Stored charge and onset of conductivity modulation in a diamond p-i-n diode

THE QUESTION

I have a model diamond p-i-n diode with a drift layer of thickness W = 5 µm and a carrier lifetime τ = 10 ns. It carries a steady forward current density J = 200 A/cm². I take the layer to be lightly n-type, with an assumed density N_D = 10¹⁶ cm⁻³ of fixed positive charge.

I change one thing at a time and ask which way the mean plasma density moves, by how much, and whether it still exceeds N_D:

(a) the layer is made 10 µm thick;
(b) the lifetime falls to 3 ns;
(c) the fixed charge rises to an assumed 3 × 10¹⁶ cm⁻³;
(d) the diffusion constant falls, from an assumed 10 cm²/s to an assumed 2.5 cm²/s;
(e) the end regions take an assumed share f = 0.2 of the current by recombination of their own;
(f) the steady current is replaced by a pulse of the same height, 4.5 ns long.

Everything not named in a change keeps its starting value.

CONVENTIONS AND PREMISES

The layer runs from x = −W/2 at the p⁺ region to x = +W/2 at the n⁺ region. Forward current flows towards +x and counts as positive, and q is the positive elementary charge. I leave out thermally generated holes, so the hole density p is entirely injected. The layer is neutral, which makes the electron density n = N_D + p. By "plasma density" I mean p, and p_avg is its mean over the layer.

Recombination takes place at the rate p/τ per volume, with τ independent of p and x. N_D does not change with injection. Electrons and holes have the same mobility μ and the same diffusion constant D, both independent of density. Except in change (e), no carriers recombine outside the drift layer or at its two boundaries.

THE CHARGE BALANCE

In the steady state the hole current falls along x at the rate at which holes recombine:

dJ_p/dx = −q p/τ.

I integrate this across the layer:

J_p(−W/2) − J_p(+W/2) = q W p_avg/τ.

The two end values follow from the premise about the end regions. An electron entering the p⁺ region would have to recombine there, so the electron current at −W/2 is zero and J_p(−W/2) = J. In the same way no hole current leaves at +W/2, so J_p(+W/2) = 0. Hence

J = q W p_avg/τ, or p_avg = J τ/(q W).

The stored hole charge per area is Q = q W p_avg = J τ. I place the onset of conductivity modulation where p_avg = N_D, which happens at

J_on = q W N_D/τ.

The ratio that decides the matter is therefore

m = p_avg/N_D = J/J_on = J τ/(q W N_D).

The local conductivity is q μ (n + p) = q μ (N_D + 2p). Without injection it is q μ N_D, so injection multiplies the mean conductivity by 1 + 2m. At onset this factor is 3.

THE STARTING POINT

Q = 2.00 × 10⁻⁶ C/cm²
p_avg = 2.50 × 10¹⁶ cm⁻³
J_on = 80.1 A/cm²
m = 2.50
mean conductivity factor 1 + 2m = 5.99

The diode starts above onset.

(a) A THICKER LAYER

Reasoning. The current supplies a fixed number of holes per area and second, and each lives for τ on average. The stored charge per area cannot depend on W. The same charge now spreads over twice the thickness, so I expect p_avg to halve and J_on to double.

Calculation. Q stays at 2.00 × 10⁻⁶ C/cm². The mean density falls to 1.25 × 10¹⁶ cm⁻³ and the onset current rises to 160 A/cm². The ratio becomes m = 1.25, so the layer remains above onset, with a smaller margin.

(b) A SHORTER LIFETIME

Reasoning. The supply is unchanged but each hole is lost sooner. Stored charge and mean density must both fall in proportion to τ, and J_on must rise in inverse proportion. Unlike the thicker layer, this change removes charge from the device.

Calculation. Q falls to 6.00 × 10⁻⁷ C/cm² and p_avg to 7.49 × 10¹⁵ cm⁻³. The onset current rises to 267 A/cm², above the current that flows. With m = 0.749 the layer has dropped below onset.

(c) MORE FIXED CHARGE

Reasoning. My first impulse is to say that more doping leaves less room for injected carriers. The balance says otherwise: N_D does not appear in p_avg, so the plasma density should not move at all. What moves is the mark it is measured against. J_on triples and m falls to a third.

The conductivity needs separate care. The injected part, 2 q μ p_avg, is unchanged, while the part from doping, q μ N_D, grows. The mean conductivity must rise even as its modulation factor falls.

Calculation. p_avg stays at 2.50 × 10¹⁶ cm⁻³. The onset current becomes 240 A/cm² and m = 0.832, below onset. The modulation factor 1 + 2m drops from 5.99 to 2.66, yet the mean conductivity itself is multiplied by 1.33. A smaller modulation factor here does not mean a less conducting layer.

(d) SLOWER DIFFUSION

Reasoning. D is absent from the balance, so p_avg should stay where it is. The shape of the profile can still change. Carriers enter at the two ends, and with a smaller D they need steeper gradients to move inwards. With the mean pinned, I expect higher ends and a lower middle.

Calculation. To get the profile in closed form I set N_D = 0 for this change, before and after. Then n = p, and with E the electric field the two currents are

J_n = q μ p E + q D dp/dx,
J_p = q μ p E − q D dp/dx.

Their sum is J = 2 q μ p E, so J_p = J/2 − q D dp/dx. Putting this into the hole balance gives

D d²p/dx² = p/τ.

The end conditions J_n(−W/2) = 0 and J_p(+W/2) = 0 fix the slopes at −J/(2qD) and +J/(2qD). With L = √(Dτ) the solution is

p(x) = J τ cosh(x/L) / [2 q L sinh(W/(2L))].

Integrating the cosh over the layer gives 2L sinh(W/(2L)), so L cancels and the mean is J τ/(q W) once more. With z = W/(2L), the density relative to its mean is z/sinh z in the middle and z coth z at the ends.

Before the change: L = 3.16 µm, middle 2.25 × 10¹⁶ cm⁻³, ends 3.00 × 10¹⁶ cm⁻³.
After the change: L = 1.58 µm, middle 1.70 × 10¹⁶ cm⁻³, ends 4.30 × 10¹⁶ cm⁻³.

The mean is 2.50 × 10¹⁶ cm⁻³ in both cases. The middle drops and the ends rise, as the gradients demanded.

Change (d), slower diffusion, is plotted as the profile p(x) across the layer for D = 10 cm²/s and D = 2.5 cm²/s, with J = 200 A/cm², τ = 10 ns, W = 5 µm and N_D = 0 held fixed. The profile for the smaller D sags further below the common mean in the middle and climbs further above it at both ends.

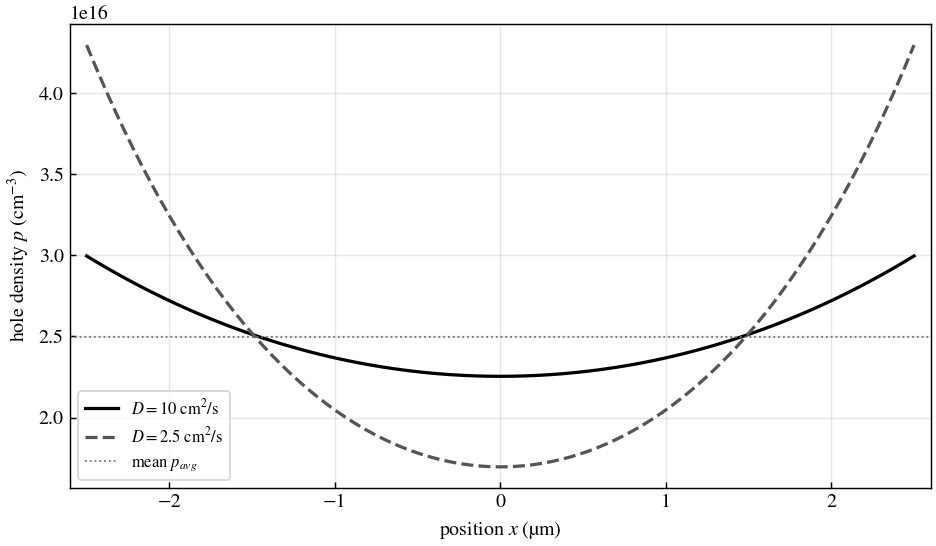

(e) RECOMBINATION IN THE END REGIONS

Reasoning. This change alters a premise of the balance. Current that feeds recombination in the p⁺ and n⁺ regions maintains no plasma in the drift layer. I expect p_avg to fall by the share f, and J_on to rise by the factor 1/(1 − f), provided that f is the same at every current. I take that as part of the model.

Calculation. Electrons now leak into the p⁺ region and holes into the n⁺ region, with

J_n(−W/2) + J_p(+W/2) = f J.

Since J_p(−W/2) = J − J_n(−W/2), the difference of hole currents across the layer is (1 − f) J. The balance becomes

p_avg = (1 − f) J τ/(q W).

This gives p_avg = 2.00 × 10¹⁶ cm⁻³, an onset current of 100 A/cm² and m = 2.00. The layer stays above onset. How the leakage divides between the two ends does not matter for the mean, because only the sum of the two leakage currents enters.

(f) A SHORT PULSE

Reasoning. The steady density has to be built up first. A pulse that starts with an empty layer delivers the charge J t per area in a time t, and some of it recombines on the way. The density at the end of the pulse must lie below both the steady value and the value J t/(q W) for filling without loss.

Calculation. I keep the neutrality and end conditions at all times. The time-dependent hole balance, averaged over the layer, is

dp_avg/dt = J/(q W) − p_avg/τ.

With p_avg = 0 at t = 0 its solution is

p_avg(t) = [J τ/(q W)] [1 − exp(−t/τ)].

Filling without loss would reach 1.12 × 10¹⁶ cm⁻³ by the end of the pulse, which is more than N_D. With recombination the density reaches 9.05 × 10¹⁵ cm⁻³, which is less than N_D. The pulse ends just as short of onset as its losses make it: m = 0.905.

Setting p_avg(t) = N_D gives the time to onset for J > J_on:

t_on = −τ ln(1 − J_on/J) = 5.12 ns.

For J ≤ J_on the logarithm gives no finite positive time, and the mean density never rises above N_D, however long the pulse.

WHAT THE CHANGES HAVE IN COMMON

Mean density p_avg and ratio m = p_avg/N_D:

start: 2.50 × 10¹⁶ cm⁻³, m = 2.50
(a) thicker layer: 1.25 × 10¹⁶ cm⁻³, m = 1.25
(b) shorter lifetime: 7.49 × 10¹⁵ cm⁻³, m = 0.749
(c) more fixed charge: 2.50 × 10¹⁶ cm⁻³, m = 0.832
(d) slower diffusion, with N_D = 0: 2.50 × 10¹⁶ cm⁻³, m not defined
(e) end recombination: 2.00 × 10¹⁶ cm⁻³, m = 2.00
(f) short pulse, at its end: 9.05 × 10¹⁵ cm⁻³, m = 0.905

Changes (b), (c) and (f) take the layer below onset, for three different reasons: less charge is kept, the mark is higher, or the charge has not yet accumulated.

Thickness and lifetime enter the steady ratio m through W/τ alone. The loss of lifetime in (b) can therefore be offset at the same J and N_D by thinning the layer in the same proportion, to 1.50 µm. That restores m = 2.50, while the stored charge per area stays at its reduced value of 6.00 × 10⁻⁷ C/cm².